\section*{Energies of $f$ orbitals in cubic fields}

A field of cubic symmetry splits the seven $f$ orbitals of one electron into a single orbital $a_{2u}$ and two triples, $t_{2u}$ and $t_{1u}$. We derive their energies in terms of two field parameters, then evaluate the parameters for point charges on an octahedron and on a cube.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item One electron moves under the spin-free Hamiltonian $H=H_0+V$. The operator $H_0$ is spherically symmetric and has an $f$ level with the orbitals
\begin{equation}
\psi_m(\mathbf r)=\frac{u(r)}{r}\,Y_{3m}(\theta,\phi),\qquad m=-3,\dots,3,\qquad \int_0^\infty u^2\,dr=1 .
\end{equation}
The real radial function $u$ is the same for all $m$.
\item $V$ is the electrostatic potential energy of the electron, of charge $-e$ with $e>0$, in a fixed external charge density $\rho$.
\item $\rho$ has the symmetry $O_h$ about the nucleus, and the coordinate axes are the fourfold axes. The 48 operations are then the permutations of $x,y,z$ combined with all changes of their signs.
\item $H$ is diagonalised within the seven orbitals $\psi_m$, with $u$ held fixed. This is first-order degenerate perturbation theory: the level shifts are the eigenvalues of the matrix $\langle\psi_m|V|\psi_{m'}\rangle$.
\end{enumerate}

The spherical harmonics $Y_{kq}$ are orthonormal and carry the Condon--Shortley phase. The field is expanded in the functions
\begin{equation}
C^{(k)}_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq},\qquad C^{(k)}_0=P_k(\cos\theta),
\end{equation}
where $P_k$ is a Legendre polynomial and $k$ is called the rank. The coefficients $B_{kq}$ of these functions are the field parameters (Wybourne normalisation). On the positive $z$ axis, $C^{(k)}_q=\delta_{q0}$. The explicit forms needed are
\begin{equation}\label{eq:legendre}
\begin{aligned}
P_2(z)&=\tfrac12\,(3z^2-1),\\
P_4(z)&=\tfrac18\,(35z^4-30z^2+3),\\
P_6(z)&=\tfrac1{16}\,(231z^6-315z^4+105z^2-5),
\end{aligned}
\end{equation}
\begin{equation}\label{eq:c4}
\begin{aligned}
C^{(4)}_{\pm4}&=\frac{\sqrt{70}}{16}\,\sin^4\theta\;e^{\pm4i\phi},\\
C^{(6)}_{\pm4}&=\frac{3\sqrt{14}}{32}\,\sin^4\theta\,(11\cos^2\theta-1)\,e^{\pm4i\phi}.
\end{aligned}
\end{equation}
In a function of direction, $x,y,z$ stand for the components of the unit vector, so that $z=\cos\theta$. A bar denotes the average over the unit sphere, $\overline{F}=(4\pi)^{-1}\int F\,d\Omega$. The functions $\chi_m=\sqrt{4\pi}\,Y_{3m}$ are orthonormal under this average.

\subsection*{2. Reduction to an angular problem}

By premise 2 and Coulomb's law,
\begin{equation}
V(\mathbf r)=-\frac{e}{4\pi\varepsilon_0}\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
Let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $r'$. The Legendre expansion of the inverse distance and the addition theorem give
\begin{equation}\label{eq:laplace}
\frac1{|\mathbf r-\mathbf r'|}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\sum_{q=-k}^{k}C^{(k)}_q(\hat{\mathbf r})\,C^{(k)}_q(\hat{\mathbf r}')^* .
\end{equation}
All seven orbitals share one radial function, so the radial integration can be done first:
\begin{equation}\label{eq:U}
\langle\psi_m|V|\psi_{m'}\rangle=\overline{\chi_m^*\,U\,\chi_{m'}},\qquad U(\hat{\mathbf r})=\int_0^\infty u(r)^2\,V(r\hat{\mathbf r})\,dr .
\end{equation}
Inserting \eqref{eq:laplace} yields $U=\sum_{kq}B_{kq}C^{(k)}_q$, with
\begin{equation}\label{eq:Bkq}
B_{kq}=-\frac{e}{4\pi\varepsilon_0}\int\rho(\mathbf r')\,g_k(r')\,C^{(k)}_q(\hat{\mathbf r}')^*\,d^3r',
\end{equation}
\begin{equation}\label{eq:gk}
g_k(r')=\int_0^\infty u(r)^2\,\frac{r_<^k}{r_>^{k+1}}\,dr .
\end{equation}
Each $B_{kq}$ is an energy and already contains the radial integral.

\paragraph{Ranks that contribute.} Each $\chi_m$ is the restriction to the unit sphere of a homogeneous harmonic polynomial of degree 3. The product $\chi_m^*\chi_{m'}$ is therefore the restriction of a homogeneous polynomial of degree 6. By the decomposition theorem for homogeneous polynomials, such a polynomial has the form
\begin{equation}
h_6+r^2h_4+r^4h_2+r^6h_0 ,
\end{equation}
with $h_k$ harmonic and homogeneous of degree $k$. On the sphere, $h_k$ is a combination of harmonics of rank $k$, and harmonics of different rank are orthogonal. Hence the terms of $U$ with odd $k$ or with $k>6$ have zero matrix elements in \eqref{eq:U}. We drop them and keep $k=0,2,4,6$.

The term $k=0$ is the constant $B_{00}$, which shifts all seven orbitals equally. From here on, energies $E$ are measured from the $f$ level of $H_0$ shifted by $B_{00}$, and this constant is removed from $U$.

\subsection*{3. The cubic form of the field}

By premise 3, $U$ is invariant under $O_h$. Rotations and reflections map the harmonics of each rank among themselves, and the expansion in harmonics is unique. The part $U_k$ of rank $k$ is thus invariant by itself. So $r^kU_k$ is a homogeneous polynomial of degree $k$ that is both invariant and harmonic.

Invariance under the sign changes makes it a polynomial in $x^2,y^2,z^2$. Invariance under the permutations makes it symmetric in these three variables. By the fundamental theorem on symmetric polynomials it is a polynomial in $r^2$, $x^2y^2+y^2z^2+z^2x^2$ and $x^2y^2z^2$. Define
\begin{equation}
S=x^4+y^4+z^4,\qquad T=x^2y^2z^2 .
\end{equation}
Since $x^2y^2+y^2z^2+z^2x^2=(r^4-S)/2$, we may take $r^2$, $S$ and $T$ as the generators.

To impose Laplace's equation we need
\begin{equation}\label{eq:lap}
\begin{gathered}
\nabla^2r^2=6,\qquad \nabla^2r^4=20r^2,\qquad \nabla^2r^6=42r^4,\\
\nabla^2S=12r^2,\qquad \nabla^2T=r^4-S,\qquad \nabla^2(r^2S)=22S+12r^4 .
\end{gathered}
\end{equation}
The last relation follows from the product rule, $\nabla^2(r^2S)=6S+4\,\mathbf r\cdot\nabla S+r^2\nabla^2S$, and Euler's theorem, $\mathbf r\cdot\nabla S=4S$. Each harmonic invariant $K_k$ is normalised to the value 1 at the pole $(0,0,1)$, where $S=1$ and $T=0$.

\paragraph{Rank 2.} The invariants of degree 2 are the multiples of $r^2$. By \eqref{eq:lap}, no nonzero multiple is harmonic. All $B_{2q}$ vanish.

\paragraph{Rank 4.} The general invariant is $c_1S+c_2r^4$. It is harmonic if $12c_1+20c_2=0$, and normalised if $c_1+c_2=1$. Thus $c_1=5/2$ and $c_2=-3/2$. On the unit sphere,
\begin{equation}\label{eq:K4}
K_4=\tfrac52\,S-\tfrac32 .
\end{equation}

\paragraph{Rank 6.} The general invariant is $d_1T+d_2r^2S+d_3r^6$. Its Laplacian is
\begin{equation}
(22d_2-d_1)\,S+(d_1+12d_2+42d_3)\,r^4 .
\end{equation}
The polynomials $S$ and $r^4$ are linearly independent, so both brackets must vanish: $d_1=22d_2$ and $d_3=-17d_2/21$. The normalisation $d_2+d_3=1$ gives $d_2=21/4$. On the unit sphere,
\begin{equation}\label{eq:K6}
K_6=\tfrac{231}{2}\,T+\tfrac{21}{4}\,S-\tfrac{17}{4}.
\end{equation}

For $k=4$ and $k=6$, then, $U_k$ is a multiple of $K_k$. At the pole $U_k=B_{k0}$ and $K_k=1$, which fixes the multiple:
\begin{equation}\label{eq:field}
U=B_{40}\,K_4+B_{60}\,K_6 .
\end{equation}
Both parameters are real, because $U$ is real.

\paragraph{Form in spherical harmonics.} In polar angles,
\begin{equation}
x^4+y^4=\tfrac14\sin^4\theta\,(3+\cos4\phi),\qquad x^2y^2=\tfrac18\sin^4\theta\,(1-\cos4\phi).
\end{equation}
Substitute these in \eqref{eq:K4} and \eqref{eq:K6}. The terms independent of $\phi$ add up to the Legendre polynomials \eqref{eq:legendre}:
\begin{equation}
\begin{aligned}
K_4&=P_4(\cos\theta)+\tfrac58\sin^4\theta\,\cos4\phi,\\
K_6&=P_6(\cos\theta)-\tfrac{21}{16}\sin^4\theta\,(11\cos^2\theta-1)\cos4\phi .
\end{aligned}
\end{equation}
Comparison with \eqref{eq:c4} gives
\begin{equation}\label{eq:wyb}
\begin{aligned}
U={}&B_{40}\Big[C^{(4)}_0+\sqrt{\tfrac5{14}}\,\big(C^{(4)}_4+C^{(4)}_{-4}\big)\Big]\\
&+B_{60}\Big[C^{(6)}_0-\sqrt{\tfrac72}\,\big(C^{(6)}_4+C^{(6)}_{-4}\big)\Big].
\end{aligned}
\end{equation}

\subsection*{4. Averages over the sphere}

All integrals below reduce to the moments
\begin{equation}
M_{ijl}=\overline{x^{2i}\,y^{2j}\,z^{2l}},\qquad n=i+j+l .
\end{equation}
To find them, integrate $x^{2i}y^{2j}z^{2l}e^{-r^2/2}$ over all space in two ways. In Cartesian coordinates the integral is a product of three Gaussian moments,
\begin{equation}
(2\pi)^{3/2}\,(2i-1)!!\,(2j-1)!!\,(2l-1)!! ,
\end{equation}
with the convention $(-1)!!=1$. In polar coordinates it is
\begin{equation}
4\pi M_{ijl}\int_0^\infty r^{2n+2}e^{-r^2/2}\,dr=(2\pi)^{3/2}\,(2n+1)!!\;M_{ijl}.
\end{equation}
Equating the two,
\begin{equation}\label{eq:moment}
M_{ijl}=\frac{(2i-1)!!\,(2j-1)!!\,(2l-1)!!}{(2n+1)!!}.
\end{equation}
The moment is symmetric in its three indices.

\subsection*{5. Orbitals that diagonalise the field}

The cubic polynomials $xyz$, $z(5z^2-3r^2)$ and $z(x^2-y^2)$ have zero Laplacian, as do their images under cyclic permutation of $x,y,z$. On the unit sphere they are therefore $f$ functions. Define
\begin{equation}\label{eq:orbitals}
\begin{gathered}
f_A=\sqrt{105}\;xyz,\\
\begin{aligned}
f_{1x}&=\tfrac{\sqrt7}{2}\,x(5x^2-3), & f_{2x}&=\tfrac{\sqrt{105}}{2}\,x(y^2-z^2),\\
f_{1y}&=\tfrac{\sqrt7}{2}\,y(5y^2-3), & f_{2y}&=\tfrac{\sqrt{105}}{2}\,y(z^2-x^2),\\
f_{1z}&=\tfrac{\sqrt7}{2}\,z(5z^2-3), & f_{2z}&=\tfrac{\sqrt{105}}{2}\,z(x^2-y^2).
\end{aligned}
\end{gathered}
\end{equation}
By \eqref{eq:moment} they are normalised:
\begin{equation}
\begin{aligned}
\overline{f_A^2}&=105\,M_{111}=1,\\
\overline{f_{2z}^2}&=\tfrac{105}{4}\,(2M_{210}-2M_{111})=\tfrac14\,(6-2)=1,\\
\overline{f_{1z}^2}&=\tfrac74\,\big(\tfrac{25}{7}-\tfrac{30}{5}+\tfrac93\big)=1 .
\end{aligned}
\end{equation}

\paragraph{Off-diagonal elements.} Suppose that an operation of $O_h$ leaves $f$ unchanged and reverses the sign of $f'$. It preserves both $U$ and the average over the sphere. Then $\overline{fUf'}$ equals its own negative and vanishes. Under the three coordinate reflections the functions take the following signs.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $x\to-x$ & $y\to-y$ & $z\to-z$\\
\hline
$f_A$ & $-$ & $-$ & $-$\\
$f_{1x},\ f_{2x}$ & $-$ & $+$ & $+$\\
$f_{1y},\ f_{2y}$ & $+$ & $-$ & $+$\\
$f_{1z},\ f_{2z}$ & $+$ & $+$ & $-$\\
\hline
\end{tabular}
\end{center}

Any two rows differ in at least one sign, so $U$ does not couple functions from different rows. In the last row, the exchange $x\leftrightarrow y$ preserves $f_{1z}$ and reverses $f_{2z}$, so these two are not coupled either. The exchanges $y\leftrightarrow z$ and $z\leftrightarrow x$ do the same for the other two pairs.

The same argument with $U$ replaced by 1 shows that the seven functions are orthogonal. They form an orthonormal basis of the $f$ level, and $U$ is diagonal in it for all values of $B_{40}$ and $B_{60}$.

\paragraph{Degeneracy.} A cyclic permutation of $x,y,z$ preserves $U$ and permutes $f_{1x},f_{1y},f_{1z}$ cyclically. These three have one energy. The same holds for $f_{2x},f_{2y},f_{2z}$. It remains to compute three diagonal elements, those of $f_A$, $f_{2z}$ and $f_{1z}$.

\paragraph{Labels.} The letter $a$ marks a single orbital, $t$ a triple, and the subscript $u$ odd parity. The subscript 1 or 2 marks the character $+1$ or $-1$ under a quarter turn about a fourfold axis. The quarter turn $(x,y,z)\to(-y,x,z)$ reverses $f_A$ and $f_{2z}$ and preserves $f_{1z}$. In each triple it exchanges the $x$ and $y$ members up to sign, so these add nothing to the character. Hence $f_A$ is $a_{2u}$, the $f_2$ triple is $t_{2u}$, and the $f_1$ triple is $t_{1u}$.

\paragraph{The eigenfunctions in the $m$ basis.} In Cartesian form, $\chi_0=f_{1z}$ and
\begin{equation}
\begin{aligned}
\chi_{\pm1}&=\mp\tfrac{\sqrt{21}}{4}\,(x\pm iy)(5z^2-1),\\
\chi_{\pm2}&=\sqrt{\tfrac{105}{8}}\;z\,(x\pm iy)^2,\\
\chi_{\pm3}&=\mp\tfrac{\sqrt{35}}{4}\,(x\pm iy)^3 .
\end{aligned}
\end{equation}
Separating real and imaginary parts and using $x^2+y^2+z^2=1$ gives
\begin{equation}
\begin{aligned}
(\chi_2-\chi_{-2})/(i\sqrt2)&=f_A,\\
(\chi_2+\chi_{-2})/\sqrt2&=f_{2z},\\
\sqrt{\tfrac58}\,\chi_{\pm1}-\sqrt{\tfrac38}\,\chi_{\mp3}&=\pm(f_{2x}\mp if_{2y})/\sqrt2,\\
\sqrt{\tfrac38}\,\chi_{\pm1}+\sqrt{\tfrac58}\,\chi_{\mp3}&=\pm(f_{1x}\pm if_{1y})/\sqrt2 .
\end{aligned}
\end{equation}
Each combination joins values of $m$ that differ by 4, the ones coupled by the terms $q=\pm4$ of \eqref{eq:wyb}.

\subsection*{6. The three energies}

Write $\langle F\rangle_A$, $\langle F\rangle_2$ and $\langle F\rangle_1$ for the averages of $F$ with the weights $f_A^2$, $f_{2z}^2$ and $f_{1z}^2$. By \eqref{eq:K4} and \eqref{eq:K6}, for each weight,
\begin{equation}\label{eq:Kav}
\langle K_4\rangle=\tfrac52\langle S\rangle-\tfrac32,\qquad
\langle K_6\rangle=\tfrac{231}{2}\langle T\rangle+\tfrac{21}{4}\langle S\rangle-\tfrac{17}{4}.
\end{equation}
Each level thus needs the two averages $\langle S\rangle$ and $\langle T\rangle$, which follow from \eqref{eq:moment}.

\paragraph{Level $a_{2u}$.} The weight is $105\,x^2y^2z^2$. The three terms of $S$ contribute equally:
\begin{equation}
\begin{aligned}
\langle S\rangle_A&=105\cdot3M_{311}=\frac{105\cdot3\cdot15}{11!!}=\frac5{11},\\
\langle T\rangle_A&=105\,M_{222}=\frac{105\cdot27}{13!!}=\frac3{143}.
\end{aligned}
\end{equation}
Then \eqref{eq:Kav} gives
\begin{equation}
\begin{aligned}
\langle K_4\rangle_A&=\frac{25}{22}-\frac32=-\frac{12}{33},\\
\langle K_6\rangle_A&=\frac{63}{26}+\frac{105}{44}-\frac{17}{4}=\frac{240}{429}.
\end{aligned}
\end{equation}

\paragraph{Level $t_{2u}$.} The weight is $\frac{105}{4}\,z^2(x^4+y^4-2x^2y^2)$. Its terms in $x^4$ and $y^4$ contribute equally:
\begin{equation}
\begin{aligned}
\langle S\rangle_2&=\frac{105}{4}\,\big[2(M_{410}+M_{221}+M_{320})-6M_{311}\big]\\
&=\frac{105}{4}\cdot\frac{2(105+9+45)-90}{11!!}=\frac{19}{33},\\
\langle T\rangle_2&=\frac{105}{4}\,(2M_{321}-2M_{222})=\frac{105}{4}\cdot\frac{90-54}{13!!}=\frac1{143}.
\end{aligned}
\end{equation}
Hence
\begin{equation}
\begin{aligned}
\langle K_4\rangle_2&=\frac{95}{66}-\frac32=-\frac2{33},\\
\langle K_6\rangle_2&=\frac{21}{26}+\frac{133}{44}-\frac{17}{4}=-\frac{180}{429}.
\end{aligned}
\end{equation}

\paragraph{Level $t_{1u}$.} The weight is $\frac74\,(25z^6-30z^4+9z^2)$. For each power of $z$,
\begin{equation}
\overline{z^{2l}S}=M_{l+2,0,0}+2M_{l,2,0},\qquad \overline{z^{2l}T}=M_{l+1,1,1}.
\end{equation}
Taking $l=3,2,1$ in turn,
\begin{equation}
\begin{aligned}
\langle S\rangle_1&=\frac74\Big(25\cdot\frac{23}{231}-30\cdot\frac{41}{315}+9\cdot\frac15\Big)=\frac{37}{55},\\
\langle T\rangle_1&=\frac74\Big(25\cdot\frac{105}{13!!}-30\cdot\frac{15}{11!!}+9\cdot\frac{3}{9!!}\Big)=\frac{53}{6435}.
\end{aligned}
\end{equation}
Hence
\begin{equation}
\begin{aligned}
\langle K_4\rangle_1&=\frac{37}{22}-\frac32=\frac6{33},\\
\langle K_6\rangle_1&=\frac{371}{390}+\frac{777}{220}-\frac{17}{4}=\frac{100}{429}.
\end{aligned}
\end{equation}

\paragraph{Result.} By \eqref{eq:field}, $E=B_{40}\langle K_4\rangle+B_{60}\langle K_6\rangle$. Under premises 1--4, for any charge density of symmetry $O_h$,
\begin{equation}\label{eq:result}
\boxed{\begin{aligned}
E(a_{2u})&=-\frac{12}{33}\,B_{40}+\frac{240}{429}\,B_{60},\\
E(t_{2u})&=-\frac{2}{33}\,B_{40}-\frac{180}{429}\,B_{60},\\
E(t_{1u})&=\frac{6}{33}\,B_{40}+\frac{100}{429}\,B_{60}.
\end{aligned}}
\end{equation}

\paragraph{Centre of gravity.} Weight each level by its number of orbitals. The numerators of rank 4 add to $-12-6+18=0$, and those of rank 6 to $240-540+300=0$. Therefore
\begin{equation}\label{eq:trace}
E(a_{2u})+3E(t_{2u})+3E(t_{1u})=0 ,
\end{equation}
and the chosen zero of energy is the mean of the seven orbital energies.

\paragraph{Gaps.} Define the two signed gaps
\begin{equation}\label{eq:gaps}
\begin{aligned}
\Delta&=E(t_{2u})-E(a_{2u})=\frac{10}{33}\,B_{40}-\frac{420}{429}\,B_{60},\\
\Theta&=E(t_{1u})-E(t_{2u})=\frac{8}{33}\,B_{40}+\frac{280}{429}\,B_{60}.
\end{aligned}
\end{equation}
The combination $2\Delta+3\Theta$ eliminates $B_{60}$, and $5\Theta-4\Delta$ eliminates $B_{40}$:
\begin{equation}
B_{40}=\tfrac34\,(2\Delta+3\Theta),\qquad B_{60}=\tfrac{39}{280}\,(5\Theta-4\Delta).
\end{equation}
The two gaps thus determine both parameters. A field with $B_{60}=0$ and $B_{40}\neq0$ has $\Delta/\Theta=5/4$.

\subsection*{7. Point charges}

Add a fifth premise: $\rho$ consists of equal point charges $-Ze$, with $Z>0$, at positions $\mathbf R_j$ a common distance $R$ from the nucleus. Then $\rho=-Ze\sum_j\delta(\mathbf r'-\mathbf R_j)$, and \eqref{eq:Bkq} becomes
\begin{equation}\label{eq:ak}
B_{kq}=a_k\sum_jC^{(k)}_q(\theta_j,\phi_j)^*,\qquad a_k=\frac{Ze^2}{4\pi\varepsilon_0}\,g_k(R).
\end{equation}
In particular $B_{k0}=a_k\sum_jP_k(\cos\theta_j)$. If $u$ vanishes for $r>R$, then $r_<=r$ and $r_>=R$ throughout \eqref{eq:gk}, and $a_k$ reduces to the moment form
\begin{equation}\label{eq:akmom}
\tilde a_k=\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{\langle r^k\rangle}{R^{k+1}},\qquad \langle r^k\rangle=\int_0^\infty u^2\,r^k\,dr .
\end{equation}
The results below use \eqref{eq:ak} and do not need this further condition.

\paragraph{Octahedron.} Six charges lie on the coordinate axes. Two have $\cos\theta=\pm1$ and four have $\cos\theta=0$. From \eqref{eq:legendre}, $P_4(\pm1)=P_6(\pm1)=1$, $P_4(0)=3/8$ and $P_6(0)=-5/16$. Therefore
\begin{equation}\label{eq:Boct}
B_{40}=\Big(2+4\cdot\frac38\Big)a_4=\frac72\,a_4,\qquad
B_{60}=\Big(2-4\cdot\frac5{16}\Big)a_6=\frac34\,a_6 .
\end{equation}
The two charges on the $z$ axis have $\sin\theta=0$, and the other four have $\sin\theta=1$ and $e^{4i\phi}=1$. By \eqref{eq:c4}, $B_{44}=\sqrt{70}\,a_4/4$ and $B_{64}=-3\sqrt{14}\,a_6/8$. These stand to $B_{40}$ and $B_{60}$ in the ratios required by \eqref{eq:wyb}. Substituting \eqref{eq:Boct} in \eqref{eq:result},
\begin{equation}\label{eq:Eoct}
\begin{aligned}
E(a_{2u})&=-\frac{14}{11}\,a_4+\frac{60}{143}\,a_6,\\
E(t_{2u})&=-\frac{7}{33}\,a_4-\frac{45}{143}\,a_6,\\
E(t_{1u})&=\frac{7}{11}\,a_4+\frac{25}{143}\,a_6 .
\end{aligned}
\end{equation}

\paragraph{Cube.} Eight charges lie in the directions $(\pm1,\pm1,\pm1)/\sqrt3$. All have $\cos^2\theta=1/3$, for which \eqref{eq:legendre} gives $P_2=0$, $P_4=-7/18$ and $P_6=2/9$. Therefore
\begin{equation}\label{eq:Bcube}
B_{40}=-\frac{28}{9}\,a_4,\qquad B_{60}=\frac{16}{9}\,a_6 .
\end{equation}
All eight also have $\sin^4\theta=4/9$ and $e^{4i\phi}=-1$. This gives $B_{44}=-2\sqrt{70}\,a_4/9$ and $B_{64}=-8\sqrt{14}\,a_6/9$, again in the ratios of \eqref{eq:wyb}. Substituting \eqref{eq:Bcube} in \eqref{eq:result},
\begin{equation}
\begin{aligned}
E(a_{2u})&=\frac{112}{99}\,a_4+\frac{1280}{1287}\,a_6,\\
E(t_{2u})&=\frac{56}{297}\,a_4-\frac{320}{429}\,a_6,\\
E(t_{1u})&=-\frac{56}{99}\,a_4+\frac{1600}{3861}\,a_6 .
\end{aligned}
\end{equation}
At equal $Z$, $R$ and $u$, passing from the octahedron to the cube multiplies $B_{40}$ by $-8/9$ and $B_{60}$ by $64/27$. The contribution of rank 4 changes sign, while that of rank 6 keeps its sign.

\subsection*{8. Order of the levels}

The kernel in \eqref{eq:gk} is $(r_</r_>)^k/r_>$. It is positive, and it decreases strictly with $k$ at every $r\neq R$ with $r>0$. Hence $0<a_6<a_4$ for any radial function, and the ratio
\begin{equation}
\eta=a_6/a_4
\end{equation}
lies between 0 and 1.

For the octahedron, \eqref{eq:gaps} and \eqref{eq:Boct} give
\begin{equation}\label{eq:gapoct}
\Delta=\frac{35}{33}\,a_4\Big(1-\frac{9}{13}\,\eta\Big),\qquad
\Theta=\frac{28}{33}\,a_4\Big(1+\frac{15}{26}\,\eta\Big).
\end{equation}
Both are positive for $0<\eta<1$. Under the five premises the octahedral order is therefore
\begin{equation}\label{eq:order}
E(a_{2u})<E(t_{2u})<E(t_{1u}),
\end{equation}
whatever the values of $Z>0$ and $R$ and the form of $u$.

For the cube, \eqref{eq:gaps} and \eqref{eq:Bcube} give
\begin{equation}
\begin{aligned}
\Delta&=-\frac{280}{297}\,a_4\Big(1+\frac{24}{13}\,\eta\Big),\\
\Theta&=-\frac{224}{297}\,a_4\Big(1-\frac{20}{13}\,\eta\Big),\\
\Delta+\Theta&=-\frac{56}{33}\,a_4\Big(1+\frac{40}{117}\,\eta\Big).
\end{aligned}
\end{equation}
Both $\Delta$ and $\Delta+\Theta$ are negative, so $a_{2u}$ is the highest level. For $\eta<13/20$ the lowest level is $t_{1u}$, and the order is the reverse of \eqref{eq:order}. The two triples coincide at $\eta=13/20$, and above this value $t_{2u}$ is the lowest.

The energy $E/a_4$ of each level in the cube, measured from the mean of the seven orbitals, is plotted against $\eta$ over its whole allowed range. As $\eta$ grows, the term of rank 6 lowers $t_{2u}$ and raises $t_{1u}$ until the two triples cross at $\eta=13/20$. The single orbital $a_{2u}$ rises fastest and stays well above both.

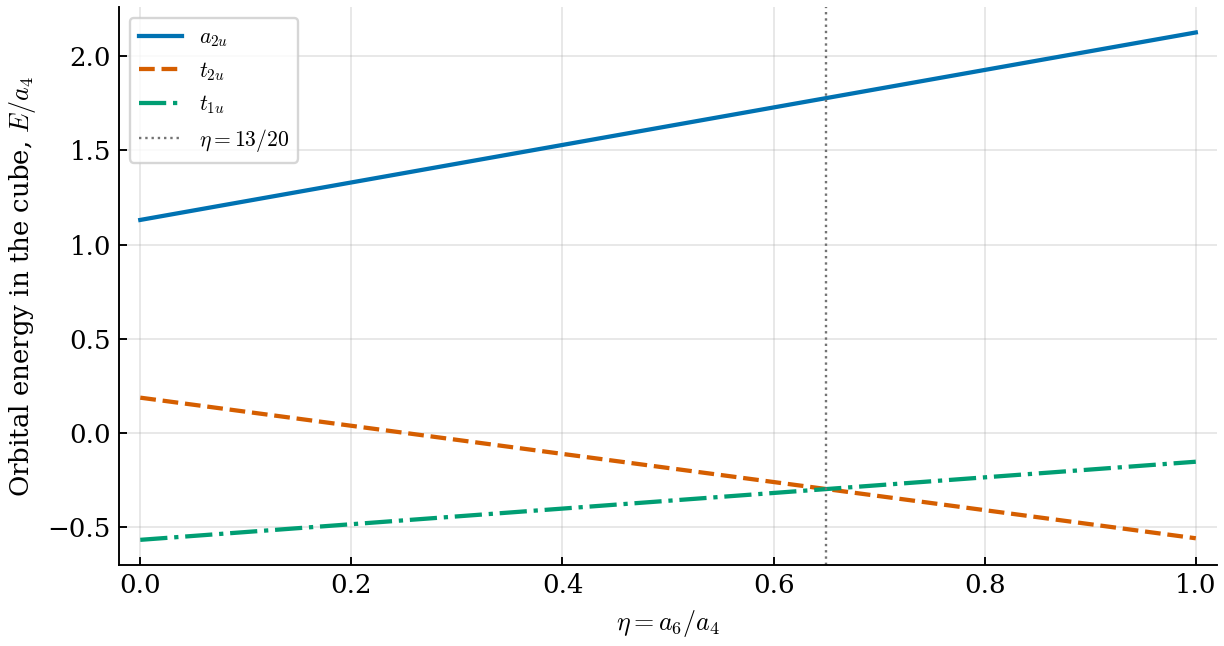

\subsection*{9. Numerical illustration: a model of Ce$^{3+}$ in Cs$_2$NaYCl$_6$}

Model the cerium ion by one $4f$ electron with the spin-free Hamiltonian of premise 1. Model the host by a regular octahedron of six point charges that stand for chloride ions. Assume $Z=1$ and $R=2.7$~\AA. Assume also a nodeless radial function,
\begin{equation}
u(r)^2=\frac1{8!}\Big(\frac2b\Big)^9\,r^8\,e^{-2r/b},
\end{equation}
with an assumed decay length $b=0.15$~\AA. The geometry and these three parameters define the model, and the numbers below are the model's.

Put $t=2r/b$ and $s=2R/b$, so that $u^2\,dr=t^8e^{-t}\,dt/8!$. The kernel in \eqref{eq:gk} is $(t/s)^k/R$ for $t<s$ and $(s/t)^{k+1}/R$ for $t>s$. Splitting the integral at $t=s$ gives
\begin{equation}\label{eq:akmodel}
a_k=\frac{E_C}{8!}\Big[s^{-k}\,\gamma(9+k,s)+s^{k+1}\,\Gamma(8-k,s)\Big],\qquad E_C=\frac{Ze^2}{4\pi\varepsilon_0R}.
\end{equation}
Here $\gamma(p,s)$ and $\Gamma(p,s)$ are the integrals of $t^{p-1}e^{-t}$ from 0 to $s$ and from $s$ to infinity. For the same radial function, the moment form \eqref{eq:akmom} is
\begin{equation}
\tilde a_k=E_C\,\frac{(8+k)!}{8!\,s^k}.
\end{equation}

The assumed parameters give $s=36$ and $E_C=5.33$~eV. From \eqref{eq:akmodel},
\begin{equation}
a_4=37.7\ \mathrm{meV},\qquad a_6=5.30\ \mathrm{meV},\qquad \eta=0.140.
\end{equation}
The moment forms $\tilde a_4$ and $\tilde a_6$ exceed these values by 0.88 and 9.3 parts per million. From \eqref{eq:Boct}, the field parameters are
\begin{equation}
B_{40}=132.0\ \mathrm{meV},\qquad B_{60}=3.97\ \mathrm{meV}.
\end{equation}
Equation \eqref{eq:result} then gives the orbital energies, measured from their mean as in \eqref{eq:trace}. The last column lists them as wavenumbers, with $h$ the Planck constant and $c$ the speed of light.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Level & Rank 4 (meV) & Rank 6 (meV) & $E$ (meV) & $E/hc$ (cm$^{-1}$)\\
\hline
$t_{1u}$ & $24.00$ & $0.93$ & $24.93$ & $201$\\
$t_{2u}$ & $-8.00$ & $-1.67$ & $-9.67$ & $-78$\\
$a_{2u}$ & $-48.01$ & $2.22$ & $-45.79$ & $-369$\\
\hline
\end{tabular}
\end{center}

The levels follow the order \eqref{eq:order}. By \eqref{eq:gapoct}, the gaps are $\Delta=36.1$~meV and $\Theta=34.6$~meV. The term of rank 6 lowers their ratio from $5/4$ to $1.04$. The total orbital splitting of the model is $E(t_{1u})-E(a_{2u})=70.7$~meV, or $570$~cm$^{-1}$.